# The right isosceles triangular box from the antisymmetrised square

I take a spinless, nonrelativistic particle of mass $M$, confined by impenetrable walls to a plane region in which the potential is zero. Its stationary states obey

$$-\frac{\hbar^2}{2M}\nabla^2\psi=E\psi,\qquad \psi=0\ \text{on the boundary}. \tag{1}$$

Two regions enter: the square $S$, given by $0<x<L$ and $0<y<L$, and the triangle $D$, given by $0<y<x<L$. The legs of $D$ have length $L$ and lie on $y=0$ and $x=L$; its hypotenuse lies on $y=x$. For a region $\Omega$ I write $\langle g_1,g_2\rangle_\Omega=\int_\Omega g_1^*g_2\,dx\,dy$, and I measure energies in the unit

$$E_u=\frac{\pi^2\hbar^2}{2ML^2}.$$

## Problem 1. The square and its diagonal mirror

*Find a complete orthonormal set of eigenfunctions on $S$, and determine how reflection in the diagonal acts on it.*

**Solution.** The functions $u_m(x)=\sqrt{2/L}\,\sin(m\pi x/L)$, with $m=1,2,\dots$, vanish at $x=0$ and $x=L$ and satisfy $-u_m''=(m\pi/L)^2u_m$. By the theory of Fourier sine series they form a complete orthonormal set of square-integrable functions on the interval. The products of two such sets form a complete orthonormal set on the square, so I take

$$\phi_{mn}(x,y)=\frac{2}{L}\sin\frac{m\pi x}{L}\sin\frac{n\pi y}{L},\qquad m,n\ge1.$$

Each $\phi_{mn}$ vanishes on all four sides and solves (1) with energy $(m^2+n^2)E_u$.

I define the reflection by $(Pg)(x,y)=g(y,x)$. It maps $S$ onto itself and preserves the area element, so it preserves inner products on $S$. On the basis it exchanges the indices:

$$P\phi_{mn}=\phi_{nm}.$$

For $m\ne n$, the function and its mirror image are two orthogonal states of the same energy.

## Problem 2. Eigenfunctions of the triangle

*Combine the states of the square into solutions of (1) on $D$, and normalise them.*

**Solution.** The two legs of $D$ are sides of the square, where every $\phi_{mn}$ already vanishes. The remaining condition is on the hypotenuse. A continuous function with $Pg=-g$ satisfies $g(x,x)=-g(x,x)$ and therefore vanishes there. This leads me to the odd combination $\psi_{mn}=\phi_{mn}-\phi_{nm}$:

$$\psi_{mn}=\frac{2}{L}\left[\sin\frac{m\pi x}{L}\sin\frac{n\pi y}{L}-\sin\frac{n\pi x}{L}\sin\frac{m\pi y}{L}\right]. \tag{2}$$

Both terms have the same energy, so (2) solves (1) on $D$. Since $\psi_{mm}=0$ and $\psi_{nm}=-\psi_{mn}$, I keep the pairs with $m>n$:

$$E_{mn}=\frac{\pi^2\hbar^2}{2ML^2}\,(m^2+n^2),\qquad m>n\ge1. \tag{3}$$

The product of two odd functions is even under $P$, so its integral over $D$ is half its integral over $S$. Expanding the product into four terms gives

$$\langle\psi_{mn},\psi_{m'n'}\rangle_D=\tfrac12\langle\phi_{mn}-\phi_{nm},\,\phi_{m'n'}-\phi_{n'm'}\rangle_S=\delta_{mm'}\delta_{nn'}-\delta_{mn'}\delta_{nm'}.$$

A nonzero last term would require $m=n'<m'=n$, contrary to $m>n$. The functions (2) are therefore orthonormal on $D$. Their prefactor is still $2/L$, because taking the difference doubles the squared norm and restricting to the triangle halves it.

## Problem 3. Completeness

*Show that every square-integrable function on $D$ can be expanded in the functions (2), and that (3) contains every energy level.*

**Solution.** Given such a function $g$, I extend it to the square as an odd function:

$$G(x,y)=\begin{cases}g(x,y),&y<x,\\-g(y,x),&y>x.\end{cases}$$

The diagonal has zero area, so the values on it do not affect any integral. The extension is square-integrable on $S$, and Problem 1 gives $G=\sum_{m,n}a_{mn}\phi_{mn}$, with convergence in the mean. Because $P$ preserves inner products and $PG=-G$,

$$a_{mn}=\langle\phi_{mn},G\rangle_S=\langle P\phi_{mn},PG\rangle_S=-\langle\phi_{nm},G\rangle_S=-a_{nm}.$$

The diagonal coefficients vanish. An orthonormal expansion converges in the mean in any order, so I may collect the other terms in pairs:

$$G=\sum_{m>n\ge1}a_{mn}(\phi_{mn}-\phi_{nm})=\sum_{m>n\ge1}a_{mn}\psi_{mn}.$$

The squared error of a partial sum, integrated over $D$, cannot exceed its integral over $S$. The series thus converges in the mean to $g$ on $D$, and orthonormality gives $a_{mn}=\langle\psi_{mn},g\rangle_D$. The set is complete.

Now let $\chi$ be any eigenfunction on $D$, with energy $E$. The Hamiltonian with the boundary condition in (1) is self-adjoint, so

$$(E-E_{mn})\,\langle\psi_{mn},\chi\rangle_D=0.$$

If $E$ differed from every $E_{mn}$, all coefficients of $\chi$ would vanish, and completeness would force $\chi=0$. Hence $E$ is one of the values (3), and $\chi$ is a combination of the $\psi_{mn}$ with that energy. The degeneracy of a level equals the number of pairs $m>n\ge1$ that produce it.

## Problem 4. A check with Parseval's identity

*Expand $g=1$ on $D$ and verify that the squared coefficients add up to the area $L^2/2$.*

**Solution.** For distinct positive integers $m$ and $n$, the product-to-sum formula gives

$$\int_0^\pi\sin m\theta\,\cos n\theta\,d\theta=\frac{m\,[1-(-1)^{m+n}]}{m^2-n^2}. \tag{4}$$

I integrate $\phi_{mn}$ first over $0<y<x$, which turns its second sine into $L[1-\cos(n\pi x/L)]/(n\pi)$, and then over $x$ with the help of (4):

$$J_{mn}=\int_D\phi_{mn}\,dx\,dy=\frac{2L}{\pi^2n}\left[\frac{1-(-1)^m}{m}-\frac{m\,[1-(-1)^{m+n}]}{m^2-n^2}\right].$$

The coefficient $a_{mn}=J_{mn}-J_{nm}$ vanishes when $m$ and $n$ have the same parity. In the other case I call the even index $\mu$ and the odd index $\nu$, and for either ordering I find

$$a_{mn}=-\frac{8L}{\pi^2}\,\frac{\mu}{\nu\,|\mu^2-\nu^2|}.$$

Each choice of a positive even $\mu$ and a positive odd $\nu$ belongs to one pair $m>n$. To sum over $\mu$, I expand $\cos\nu\theta$ in the orthonormal functions $\sqrt{2/\pi}\,\sin\mu\theta$ on $0<\theta<\pi$. Equation (4) and the one-dimensional Parseval identity give

$$\frac{\pi}{2}=\frac{8}{\pi}\sum_{\mu\ \mathrm{even}}\frac{\mu^2}{(\mu^2-\nu^2)^2},$$

so this sum is $\pi^2/16$ for every odd $\nu$. With $\sum_{\nu\ \mathrm{odd}}\nu^{-2}=\pi^2/8$, I obtain

$$\sum_{m>n\ge1}a_{mn}^2=\frac{64L^2}{\pi^4}\cdot\frac{\pi^2}{16}\cdot\frac{\pi^2}{8}=\frac{L^2}{2},$$

as completeness and the normalisation of (2) require.

## Problem 5. The ground state

*Find the lowest level, show that its eigenfunction has no interior node, and locate its largest modulus.*

**Solution.** The allowed indices satisfy $m\ge2$ and $n\ge1$, so the ground state is the single pair $(2,1)$:

$$E_{21}=5E_u=\frac{5\pi^2\hbar^2}{2ML^2}.$$

The double-angle formula factorises its eigenfunction:

$$\psi_{21}=\frac{4}{L}\sin\frac{\pi x}{L}\sin\frac{\pi y}{L}\left[\cos\frac{\pi x}{L}-\cos\frac{\pi y}{L}\right].$$

Inside $D$ both sines are positive, and the bracket is negative because the cosine decreases between $0$ and $\pi$. There is no interior node.

To find the peak I put $\xi=-\cos(\pi x/L)$, $\eta=\cos(\pi y/L)$ and $s=(\xi+\eta)/2$, so that $0<s<1$. The inequality of the arithmetic and geometric means, followed by $(\xi^2+\eta^2)/2\ge s^2$, gives

$$|\psi_{21}|=\frac{8s}{L}\sqrt{(1-\xi^2)(1-\eta^2)}\le\frac{8}{L}\,s\,(1-s^2),$$

with equality at $\xi=\eta$. The right side is largest at $s=1/\sqrt3$. The peak and its position are therefore

$$|\psi_{21}|_{\max}=\frac{16}{3\sqrt3\,L},\qquad y_0=\frac{L}{\pi}\arccos\frac{1}{\sqrt3},\qquad x_0=L-y_0. \tag{5}$$

## Problem 6. The first degeneracy

*Find the lowest degenerate level, and decide whether the mirror symmetry of the triangle exchanges its states.*

**Solution.** I write $N=m^2+n^2$. Any pair with $m\ge9$ has $N>81$, so the following table of $N$ contains every state up to that value.

| | $n=1$ | $n=2$ | $n=3$ | $n=4$ | $n=5$ | $n=6$ | $n=7$ |
|---|---|---|---|---|---|---|---|
| $m=2$ | 5 | | | | | | |
| $m=3$ | 10 | 13 | | | | | |
| $m=4$ | 17 | 20 | 25 | | | | |
| $m=5$ | 26 | 29 | 34 | 41 | | | |
| $m=6$ | 37 | 40 | 45 | 52 | 61 | | |
| $m=7$ | 50 | 53 | 58 | 65 | 74 | 85 | |
| $m=8$ | 65 | 68 | 73 | 80 | 89 | 100 | 113 |

Eighteen entries lie below 65, and no two of them agree. The equality $7^2+1^2=5^2+5^2$ produces no degeneracy, since $\psi_{55}=0$. The first repeated value is

$$65=8^2+1^2=7^2+4^2.$$

The lowest degenerate level is thus the doublet $\psi_{81}$, $\psi_{74}$ at $65E_u$. Its neighbours are $(6,5)$ below and $(8,2)$ above.

The mirror of the triangle sends $(x,y)$ to $(L-y,L-x)$. Using $\sin(m\pi-\theta)=(-1)^{m+1}\sin\theta$ in (2), I find

$$\psi_{mn}(L-y,L-x)=(-1)^{m+n+1}\,\psi_{mn}(x,y).$$

Both members of the doublet have odd $m+n$, so the mirror leaves each unchanged and does not exchange them. Their equal energies follow from the factorisation $65=5\cdot13$: the products $(2+i)(3-2i)=8-i$ and $(2+i)(3+2i)=4+7i$ have the same modulus.

## Problem 7. From the box to a flat cavity

*A closed cavity has cross-section $D$ and flat lids at $z=0$ and $z=d$. Find its modes that are independent of $z$, their stored energy, and a frequency range in which they make up the whole spectrum.*

**Solution.** I take vacuum inside and perfectly conducting walls, and use SI units with time dependence $e^{-i\omega t}$, where $\omega=2\pi f$. For an electric field $\boldsymbol{\mathcal E}=\mathcal E_z(x,y)\,\hat{\mathbf z}$ the divergence vanishes, and Faraday's law gives

$$\mathbf B=\frac{1}{i\omega}\left(\partial_y\mathcal E_z,\,-\partial_x\mathcal E_z,\,0\right).$$

Since $B_z=0$, the field is transverse magnetic (TM). The Ampère–Maxwell law $\nabla\times\mathbf B=-i\omega\boldsymbol{\mathcal E}/c^2$ becomes

$$-\nabla^2\mathcal E_z=\frac{\omega^2}{c^2}\,\mathcal E_z.$$

The tangential electric field must vanish on the walls. On the lids this holds because the field is normal to them; on the side walls it requires $\mathcal E_z=0$. I have recovered (1), with $\omega^2/c^2$ in place of $2ME/\hbar^2$. Problems 2 and 3 then give all such modes, with an amplitude $A$:

$$\mathcal E_z=A\,\psi_{mn},\qquad f_{mn}=\frac{c}{2L}\sqrt{m^2+n^2},\qquad m>n\ge1. \tag{6}$$

Green's identity gives $\int_D|\nabla\psi_{mn}|^2\,dx\,dy=\omega^2/c^2$, so the time-averaged magnetic and electric energies are equal. With the normalisation of Problem 2, their sum is

$$U=\frac{\varepsilon_0}{2}\int|\mathcal E_z|^2\,dV=\frac{\varepsilon_0 d\,|A|^2}{2}. \tag{7}$$

For the remaining modes I use the mode decomposition of a perfectly conducting cylinder with simply connected cross-section. It consists of TM modes with $\mathcal E_z\propto\cos(p\pi z/d)$, $p=0,1,\dots$, and transverse electric modes with $B_z\propto\sin(p\pi z/d)$, $p=1,2,\dots$. In both families $\omega^2/c^2=\kappa^2+(p\pi/d)^2$, where $\kappa^2>0$ is an eigenvalue of the transverse problem. Every mode with $p\ge1$ therefore lies above

$$f_c=\frac{c}{2d}.$$

Up to $f_c$ the spectrum consists of the modes (6), which I label $\mathrm{TM}_{mn0}$. The first doublet lies in this range if $d\le L/\sqrt{65}$.

## Problem 8. The spectrum of a flat copper cavity

*An evacuated copper cavity has inner dimensions $L$ = 200 mm and $d$ = 12 mm at 293 K. Treating its walls as perfect conductors, find its lowest resonances, its first doublet and the number of modes up to $f_c$. Find also the peak electric field when the lowest mode stores 1 nJ.*

**Solution.** The frequency scale is $c/(2L)$ = 0.7495 GHz, and $f_c$ = 12.49 GHz. The height is below $L/\sqrt{65}$ = 24.8 mm, so no mode with $p\ge1$ lies at or below the doublet. Equation (6) and the table of Problem 6 give:

| Position in the spectrum | $(m,n)$ | $f_{mn}$ in GHz |
|---|---|---|
| 1 | $(2,1)$ | 1.676 |
| 2 | $(3,1)$ | 2.370 |
| 3 | $(3,2)$ | 2.702 |
| 4 | $(4,1)$ | 3.090 |
| 18 | $(6,5)$ | 5.854 |
| 19 and 20 | $(8,1)$ and $(7,4)$ | 6.043 |
| 21 | $(8,2)$ | 6.180 |

The doublet lies at $\sqrt{65/5}=\sqrt{13}$ times the fundamental frequency.

To count the modes I put $\rho=L/d$, so that $f_{mn}\le f_c$ means $m^2+n^2\le\rho^2$. At fixed $n$, the index $m$ runs from $n+1$ to $\lfloor\sqrt{\rho^2-n^2}\rfloor$, where the brackets denote the integer part. The count is

$$\mathcal N=\sum_{n=1}^{\lfloor\rho/\sqrt2\rfloor}\left(\left\lfloor\sqrt{\rho^2-n^2}\right\rfloor-n\right),$$

which for this cavity is 96 modes, with degenerate modes counted separately.

The exact number of modes up to a frequency $f\le f_c$ is compared in the figure with the area $\pi r^2/8$ of the sector $m>n>0$, $m^2+n^2\le r^2$, where $r=2Lf/c$ and $L$ = 200 mm. The area overestimates the count, giving 109 modes at $f_c$ instead of 96. The edges $n=0$ and $m=n$ carry no modes, and subtracting half of their lattice points, about $(2+\sqrt2)\,r/4$, gives a smooth curve that follows the staircase closely.

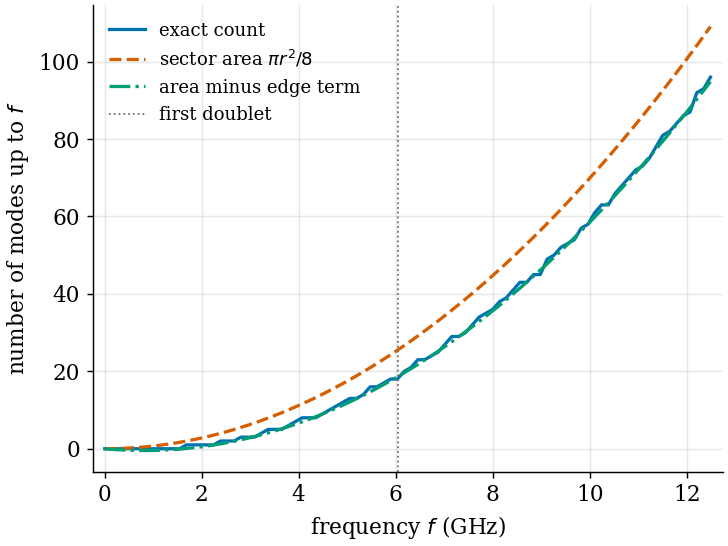

For the peak field I eliminate $|A|$ with (7) and use (5):

$$|\mathcal E_z|_{\max}=\frac{16}{3\sqrt3\,L}\sqrt{\frac{2U}{\varepsilon_0 d}}.$$

The amplitude is 2.11 kV/m, reached at $x_0$ = 139 mm and $y_0$ = 60.8 mm at every height between the lids.

## Problem 9. Warming the copper cavity

*Find how the fundamental and the doublet move when the same cavity is warmed by 10 K. Does the doublet split, and how steady must the temperature be to hold it within 50 kHz of its initial frequency?*

**Solution.** For copper I use the compiled linear expansion coefficient $\alpha$ = 16.5 ppm/K at $T_0$ = 293 K (Kaye and Laby). I take the walls to be free of stress and at a uniform temperature $T$, and to expand isotropically with $\alpha=d\ln L/dT$ constant over the interval. All lengths then grow by the factor $e^{\alpha(T-T_0)}$. The cross-section remains a right isosceles triangle, so (6) still applies:

$$f_{mn}(T)=f_{mn}(T_0)\,e^{-\alpha(T-T_0)},\qquad \frac{df_{mn}}{dT}=-\alpha f_{mn}.$$

At $T_0$ the fundamental falls by 27.7 kHz/K and the doublet by 99.7 kHz/K. Warming by 10 K lowers them by 276 kHz and 997 kHz respectively.

Every frequency, including $f_c$, is multiplied by the same factor. The doublet therefore stays degenerate, its ratio to the fundamental stays $\sqrt{13}$, and the count $\mathcal N$ is unchanged.

For a temperature excursion of given size, cooling shifts the frequency more than warming, because $e^w-1>1-e^{-w}$ for $w>0$. A frequency tolerance $\delta f$ is thus met in both directions if

$$|T-T_0|\le\frac{1}{\alpha}\ln\left(1+\frac{\delta f}{f_{81}(T_0)}\right).$$

With $\delta f$ = 50 kHz, the $\mathrm{TM}_{810}$ and $\mathrm{TM}_{740}$ doublet at 6.043 GHz stays within tolerance as long as the copper is held within 0.50 K of 293 K.